# Curvature retained by wafers bonded in a bent state

Two flat wafers are bent separately to a curvature $k_0$, bonded and released. The bond locks in a strain difference between the joined faces, and the pair keeps a curvature $k$. We derive $k$, the stresses that remain, and the offset between patterns on the two faces.

## 1. Premises and conventions

The results hold under the following premises.

- **P1, geometry.** The wafers are circular plates of radius $a$ and uniform thicknesses $h_1$ and $h_2$. Each is flat and free of stress before bending.
- **P2, material.** Both are homogeneous, isotropic and linearly elastic, with the same Young's modulus $E>0$ and Poisson's ratio $-1<\nu<1/2$. The temperature is constant and there are no body forces.
- **P3, linear Kirchhoff plate theory.** Normals to the mid-plane stay straight and normal, and the stress is plane. Terms of second order in strain and slope are dropped. Conditions at the rim are imposed on the force and moment resultants.
- **P4, bending.** Each wafer is held by its own rim moment at the same uniform curvature $k_0$, with no in-plane force. The wafers are brought together on a common axis and exert no traction on each other before the bond forms.
- **P5, bond.** The bond has zero thickness and adds no stress. It forms over the whole interface while the wafers are held. Afterwards the faces neither slip nor separate.
- **P6, release.** All external loads are removed from the bonded pair.

The coordinate $z$ points upward across the thickness, with the interface at $z=0$, and $r$ is the distance from the axis. Wafer 1 is the lower one, $-h_1\le z\le 0$. Wafer 2 is the upper one, $0\le z\le h_2$. The total thickness, the mid-plane positions and the distance between the mid-planes are

$$H=h_1+h_2,\qquad z_1=-\frac{h_1}{2},\qquad z_2=\frac{h_2}{2},\qquad d=z_2-z_1=\frac H2 .$$

Tensile strain and stress are positive. The strain and displacement of each wafer are measured from its own flat, stress-free state. The deflection $w$ is positive upward, so positive curvature means a bowl with its rim above its centre. Forces and moments are per unit length, and energies are per unit area. The curvature is spherical, that is, equal in all directions, except in Section 10.

## 2. Strain, stress and resultants in one wafer

Give wafer $i$ a uniform curvature $\kappa$ and a uniform mid-plane strain $e_i$. By P3 a normal tilts with the slope $dw/dr$, which moves a point at height $z-z_i$ above the mid-plane radially by $-(z-z_i)\,dw/dr$. The deflection and the radial displacement are therefore

$$w=\tfrac12\kappa r^2,\qquad u_i=r\,[\,e_i-\kappa(z-z_i)\,]. \tag{1}$$

The radial strain $\partial u_i/\partial r$ and the hoop strain $u_i/r$ are equal and independent of $r$:

$$\varepsilon_i(z)=e_i-\kappa(z-z_i). \tag{2}$$

Hooke's law in plane stress reads $E\varepsilon_{rr}=\sigma_{rr}-\nu\sigma_{\theta\theta}$ and $E\varepsilon_{\theta\theta}=\sigma_{\theta\theta}-\nu\sigma_{rr}$. Equal strains give equal stresses,

$$\sigma_i(z)=B\,\varepsilon_i(z),\qquad B=\frac{E}{1-\nu}, \tag{3}$$

where $B$ is the biaxial modulus.

Over the thickness of wafer $i$, the integrals of $1$, $z-z_i$ and $(z-z_i)^2$ are $h_i$, $0$ and $h_i^3/12$. The in-plane force and the moment about the wafer's own mid-plane follow:

$$N_i=\int\sigma_i\,dz=Bh_ie_i,\qquad M_i=-\int\sigma_i\,(z-z_i)\,dz=S_i\kappa,\qquad S_i=\frac{Bh_i^3}{12}. \tag{4}$$

The sign in the definition of $M_i$ makes a positive moment produce a positive curvature. $S_i$ is the stiffness of wafer $i$ in spherical bending.

With no distributed load, the equilibrium equations of a plate are $\partial_\beta N_{\alpha\beta}=0$ and $\partial_\alpha\partial_\beta M_{\alpha\beta}=0$. Greek indices run over the Cartesian in-plane coordinates, and repeated ones are summed. Uniform resultants satisfy both equations, so the rim conditions are all that remain to be met.

By P2 the elastic energy is positive definite, and by P3 the problem is linear. Kirchhoff's uniqueness theorem then applies: a field of the form (1) that meets the rim conditions is the solution, up to a rigid motion.

## 3. The state at the moment of bonding

By P4, $N_i=0$ and $\kappa=k_0$. Equation (4) gives $e_i=0$: each wafer bends about its own mid-plane. The two holding moments add to

$$M_0=(S_1+S_2)\,k_0 . \tag{5}$$

The faces to be joined are the top of wafer 1 and the bottom of wafer 2. Set $z=0$ in (2):

$$\varepsilon_1(0)=-\frac{k_0h_1}{2},\qquad \varepsilon_2(0)=+\frac{k_0h_2}{2}.$$

For $k_0>0$ the first face is compressed and the second is stretched. The strain jumps across the interface by

$$m=\varepsilon_2(0)-\varepsilon_1(0)=\frac{k_0H}{2}=k_0d . \tag{6}$$

## 4. The constraint imposed by the bond

By P5, points that touch when the bond forms undergo equal displacements from then on. This has two consequences.

*No separation.* The deflections change by the same amount. They were equal at bonding, so the wafers share one curvature $\kappa$ in every later state.

*No slip.* The radial displacements of the two faces change by the same amount, so $u_2-u_1$ at $z=0$ keeps the value it had at bonding. Since $u_i=r\varepsilon_i$, the strain jump keeps the value $m$.

In a later state with mid-plane strains $e_1$, $e_2$ and curvature $\kappa$, equation (2) gives the jump as

$$\varepsilon_2(0)-\varepsilon_1(0)=\Big(e_2+\frac{\kappa h_2}{2}\Big)-\Big(e_1-\frac{\kappa h_1}{2}\Big)=e_2-e_1+\kappa d .$$

Equate this to (6):

$$e_2-e_1=(k_0-\kappa)\,d . \tag{7}$$

Any departure from the curvature $k_0$ thus forces the two mid-planes to different strains. The flat, stress-free state has $e_1=e_2=\kappa=0$ and violates (7) for $k_0\neq0$. The bonded pair cannot return to it.

## 5. Release

There are three unknowns, $e_1$, $e_2$ and $\kappa$. Equation (7) is one condition. The free rim of the pair supplies two more: zero total force and zero total moment.

**Force.** From (4), $N_1+N_2=0$ means

$$h_1e_1+h_2e_2=0 .$$

Insert $e_1=-h_2e_2/h_1$ into (7). This gives $e_2H/h_1=(k_0-\kappa)H/2$, and hence

$$e_1=-\frac{h_2}{2}(k_0-\kappa),\qquad e_2=\frac{h_1}{2}(k_0-\kappa). \tag{8}$$

The wafers carry equal and opposite forces,

$$N_2=-N_1=\frac{Bh_1h_2}{2}\,(k_0-\kappa). \tag{9}$$

**Moment.** Take moments about $z=0$. The total force vanishes, so any other reference plane gives the same value. Write $z=(z-z_i)+z_i$ within each wafer and use (4):

$$M=-\int_{-h_1}^{h_2}\sigma z\,dz=\sum_{i=1}^{2}(M_i-N_iz_i)=(S_1+S_2)\,\kappa-N_2d .$$

The first term is the bending of the two wafers about their own mid-planes. The second is the couple of the forces (9), with lever arm $d$. Substituting (9),

$$M=(S_1+S_2)\,\kappa-S_c\,(k_0-\kappa),\qquad S_c=\frac{Bh_1h_2H}{4}. \tag{10}$$

At $\kappa=k_0$ this returns the holding moment (5), as P4 requires.

The identity $H^3=h_1^3+h_2^3+3h_1h_2H$ shows that the three stiffnesses add to that of a single plate of thickness $H$:

$$S=S_1+S_2+S_c=\frac{BH^3}{12}. \tag{11}$$

Equation (10) becomes

$$M=S\kappa-S_ck_0 . \tag{12}$$

**Result.** By P6, $M=0$. The retained curvature is $k=k_0S_c/S$, that is,

$$\boxed{\,k=f\,k_0,\qquad f=\frac{3h_1h_2}{(h_1+h_2)^2}\,} \tag{13}$$

The field (1) with (8) and $\kappa=k$ satisfies equilibrium, the bond constraint and the rim conditions. By the uniqueness theorem it is the released state.

## 6. Properties of the retained fraction

- The modulus $B$ cancels between $S_c$ and $S$, and the radius does not enter. The fraction $f$ is fixed by the thickness ratio and is unchanged when the wafers are exchanged.
- Since $f>0$, the pair stays bent in the sense in which it was bonded.
- With $4h_1h_2=H^2-(h_1-h_2)^2$, equation (13) takes the form

$$f=\frac34\left[1-\Big(\frac{h_1-h_2}{H}\Big)^2\right]. \tag{14}$$

So $f\le 3/4$, with equality for equal thicknesses.

For a thickness ratio $t=h_1/h_2$, $f=3t/(1+t)^2$. This tends to zero as $3t$ when wafer 1 becomes thin.

The curvature lost on release, the springback, is

$$k_0-k=\frac{M_0}{S}=k_0\,\frac{h_1^3+h_2^3}{H^3}. \tag{15}$$

The first equality follows from (5) and (11). Release is thus equivalent to applying the moment $-M_0$ to one plate of thickness $H$. The wafers were loaded with stiffness $S_1+S_2$ and are unloaded with the larger stiffness $S$. For equal thicknesses $S=4(S_1+S_2)$, so one quarter of the curvature is lost.

Equations (13) and (15) split $k_0$ into a retained fraction $f$ and a springback $1-f$, both plotted against the thickness ratio $t$, the only parameter on which they depend. On the logarithmic axis the curves are symmetric about $t=1$, where $f$ peaks at $3/4$; when either wafer is much thinner than the other, nearly all the curvature springs back. The vertical line marks the pair of Section 11, with $t$ = 0.552 and $f$ = 0.687.

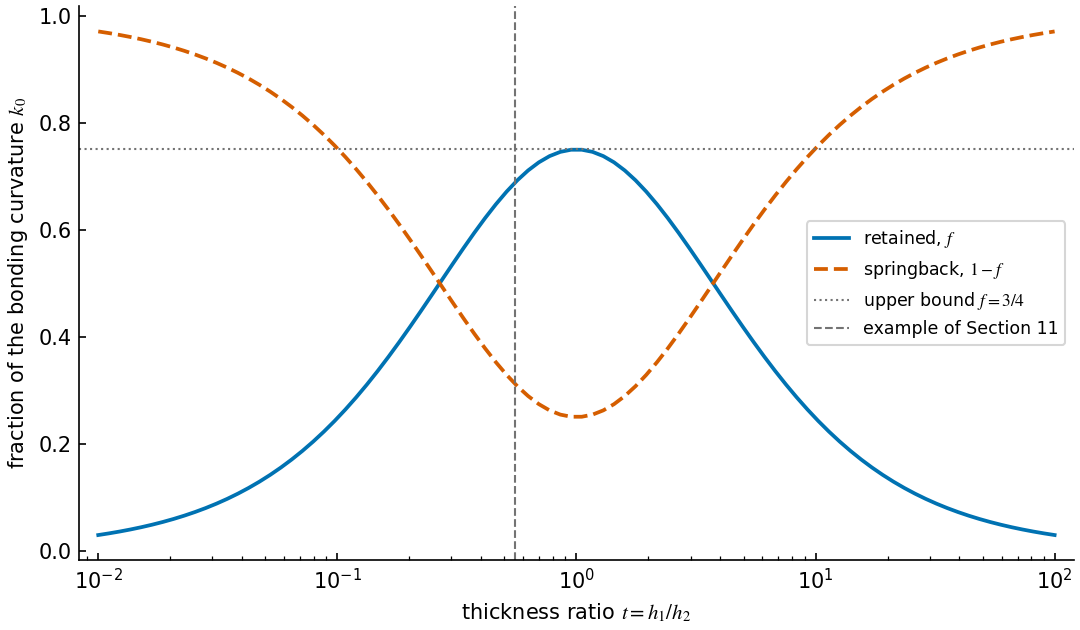

## 7. The same result from the energy

The energy per unit volume is $\tfrac12(\sigma_{rr}\varepsilon_{rr}+\sigma_{\theta\theta}\varepsilon_{\theta\theta})=B\varepsilon^2$. Integrate over both wafers with (2). The cross terms vanish because $z-z_i$ integrates to zero:

$$U=B\,(h_1e_1^2+h_2e_2^2)+(S_1+S_2)\,\kappa^2 .$$

Introduce the mean strain $\bar e=(h_1e_1+h_2e_2)/H$. Expanding both sides verifies that

$$h_1e_1^2+h_2e_2^2=H\bar e^{\,2}+\frac{h_1h_2}{H}\,(e_2-e_1)^2 .$$

The constraint (7) fixes $e_2-e_1$ and leaves $\bar e$ and $\kappa$ free:

$$U=BH\bar e^{\,2}+(S_1+S_2)\,\kappa^2+S_c\,(k_0-\kappa)^2 . \tag{16}$$

The second term is least when the pair is flat, and the third is least at the bonding curvature. Complete the square in $\kappa$, using (11) and $f=S_c/S$:

$$U=BH\bar e^{\,2}+S\,(\kappa-fk_0)^2+fU_0,\qquad U_0=(S_1+S_2)\,k_0^2 . \tag{17}$$

Here $U_0$ is the energy at bonding, obtained from (16) with $\bar e=0$ and $\kappa=k_0$.

With no external load, equilibrium is the minimum of $U$. Both squares in (17) have positive coefficients, so the minimum lies at $\bar e=0$ and $\kappa=fk_0$. These are the force balance and the result (13). The energy left in the pair is $fU_0$: the same fraction of the energy is retained as of the curvature.

## 8. Residual stress

Insert (8) with $\kappa=k$ into (2) and (3):

$$\sigma_1(z)=-B\left[\frac{h_2}{2}(k_0-k)+k\Big(z+\frac{h_1}{2}\Big)\right],$$

$$\sigma_2(z)=B\left[\frac{h_1}{2}(k_0-k)-k\Big(z-\frac{h_2}{2}\Big)\right].$$

Both profiles are linear with slope $-Bk$, so their extreme values lie on the faces. With (13), the outer faces carry

$$\sigma_1(-h_1)=Bk_0\,\frac{h_2(2h_1-h_2)}{2H},\qquad \sigma_2(h_2)=-Bk_0\,\frac{h_1(2h_2-h_1)}{2H}, \tag{18}$$

and the bonded faces carry

$$\sigma_1(0)=-Bk_0\,\frac{h_2(4h_1^2-h_1h_2+h_2^2)}{2H^2},\qquad \sigma_2(0)=Bk_0\,\frac{h_1(4h_2^2-h_1h_2+h_1^2)}{2H^2}. \tag{19}$$

The difference of the two values in (19) is $Bk_0H/2=Bm$, in agreement with the locked strain jump.

The bracket in $\sigma_1(0)$ equals $(h_2-h_1/2)^2+15h_1^2/4$ and is positive. The same holds for $\sigma_2(0)$ with the indices exchanged. For $k_0>0$ the bonded face of the lower wafer therefore stays compressed, and that of the upper wafer stays in tension, at every thickness ratio. By (18), the stress on the outer face of a wafer changes sign when the other wafer is twice as thick as it is.

## 9. Pattern offset across the bond

Let the two bonding faces carry marks that would coincide if the wafers were joined flat. At bonding, a mark at radius $r$ on wafer $i$ has moved outward by $r\varepsilon_i(0)$. The mark on wafer 2 lies beyond its partner on wafer 1 by

$$\delta(r)=m\,r=\tfrac12k_0Hr . \tag{20}$$

An offset proportional to $r$ is a magnification error, here of relative size $m$. By P5 it is unchanged by release or by any later bending.

Define the bow as the height of the rim above the centre. It is $b_0=k_0a^2/2$ at bonding and $b=ka^2/2=fb_0$ after release. Eliminating $k_0$ between (13) and (20) gives the offset at the rim in terms of the retained bow:

$$\delta(a)=\frac{H^3}{3h_1h_2}\,\frac{b}{a}. \tag{21}$$

Now hold the bonded pair flat with a rim moment and no in-plane force. Setting $\kappa=0$ in (12) and (8) gives

$$M=-S_ck_0,\qquad \varepsilon_1=-\frac{k_0h_2}{2},\qquad \varepsilon_2=\frac{k_0h_1}{2}. \tag{22}$$

Each strain is now uniform through its wafer. For $k_0>0$ the pattern on wafer 1 is smaller than it was in the flat, stress-free state before bending, and the pattern on wafer 2 is larger. The two strains still differ by $m$, so flattening removes the bow and leaves the offset.

## 10. Cylindrical and saddle-shaped bending

Replace $k_0$ in P4 by any uniform symmetric curvature tensor $k^0_{\alpha\beta}$, imposed on each wafer by the rim loads of a uniform moment tensor. With $w=\tfrac12\kappa_{\alpha\beta}x_\alpha x_\beta$, equations (2) and (7) hold for each tensor component separately. Hooke's law becomes

$$\sigma_{\alpha\beta}=\frac{E}{1-\nu^2}\left[(1-\nu)\,\varepsilon_{\alpha\beta}+\nu\,\delta_{\alpha\beta}\,\varepsilon_{\gamma\gamma}\right],$$

where $\delta_{\alpha\beta}$ is the Kronecker symbol.

This linear map multiplies the isotropic part of the strain by $E/(1-\nu)$ and the traceless part by $E/(1+\nu)$, so it is invertible. It is the same in both wafers and can be taken outside the thickness integrals. Zero force and zero moment are then equivalent to

$$\int_{-h_1}^{h_2}\varepsilon_{\alpha\beta}\,dz=0,\qquad \int_{-h_1}^{h_2}\varepsilon_{\alpha\beta}\,z\,dz=0 .$$

For each component these are the conditions solved in Section 5. Hence

$$k_{\alpha\beta}=f\,k^0_{\alpha\beta}. \tag{23}$$

A cylinder stays a cylinder and a saddle stays a saddle. The principal axes are unchanged, and both principal curvatures are reduced by the factor $f$.

## 11. Numerical illustration

A wafer of thickness $h_2$ = 725 µm is bonded on a wafer of thickness $h_1$ = 400 µm, so that $H$ = 1125 µm. Equation (13) gives the retained fraction

$f$ = 0.687,

which is below the value $3/4$ for equal thicknesses. The fraction lost as springback is 0.313.

For the dimensional results take a model pair with these assumed parameters: radius $a$ = 100 mm, Young's modulus $E$ = 150 GPa, Poisson's ratio $\nu$ = 0.25, and bonding curvature $k_0$ = 0.01 m⁻¹. The values that follow belong to this model.

The biaxial modulus is $B$ = 200 GPa. The stiffnesses are $S_1$ = 1.07 N m, $S_2$ = 6.35 N m and $S_c$ = 16.3 N m, with sum $S$ = 23.7 N m.

| Quantity | Held, at bonding | Released |
|---|---|---|
| Curvature (m⁻¹) | 0.01 | 0.00687 |
| Radius of curvature (m) | 100 | 145 |
| Bow (µm) | 50 | 34.4 |
| Applied rim moment (N m per m) | 0.0742 | 0 |
| In-plane force $N_2=-N_1$ (N/m) | 0 | 90.7 |
| Elastic energy (J/m²) | 7.42 × 10⁻⁴ | 5.10 × 10⁻⁴ |

Equations (18) and (19) give the stresses after release.

| Face | Stress (MPa) |
|---|---|
| Upper wafer, outer face | −0.373 |
| Upper wafer, bonded face | 0.623 |
| Lower wafer, bonded face | −0.502 |
| Lower wafer, outer face | 0.0483 |

The stress of largest magnitude is the tension on the bonded face of the upper wafer.

The locked strain jump is $m$ = 5.625 parts per million (ppm). If the pair is held flat, (22) divides it into a contraction of the lower wafer by 3.625 ppm and an expansion of the upper wafer by 2.000 ppm.

The released pair keeps 34.4 µm of the 50 µm bow imposed at bonding, and its facing marks are offset at the rim by $\delta(a)$ = 562.5 nm.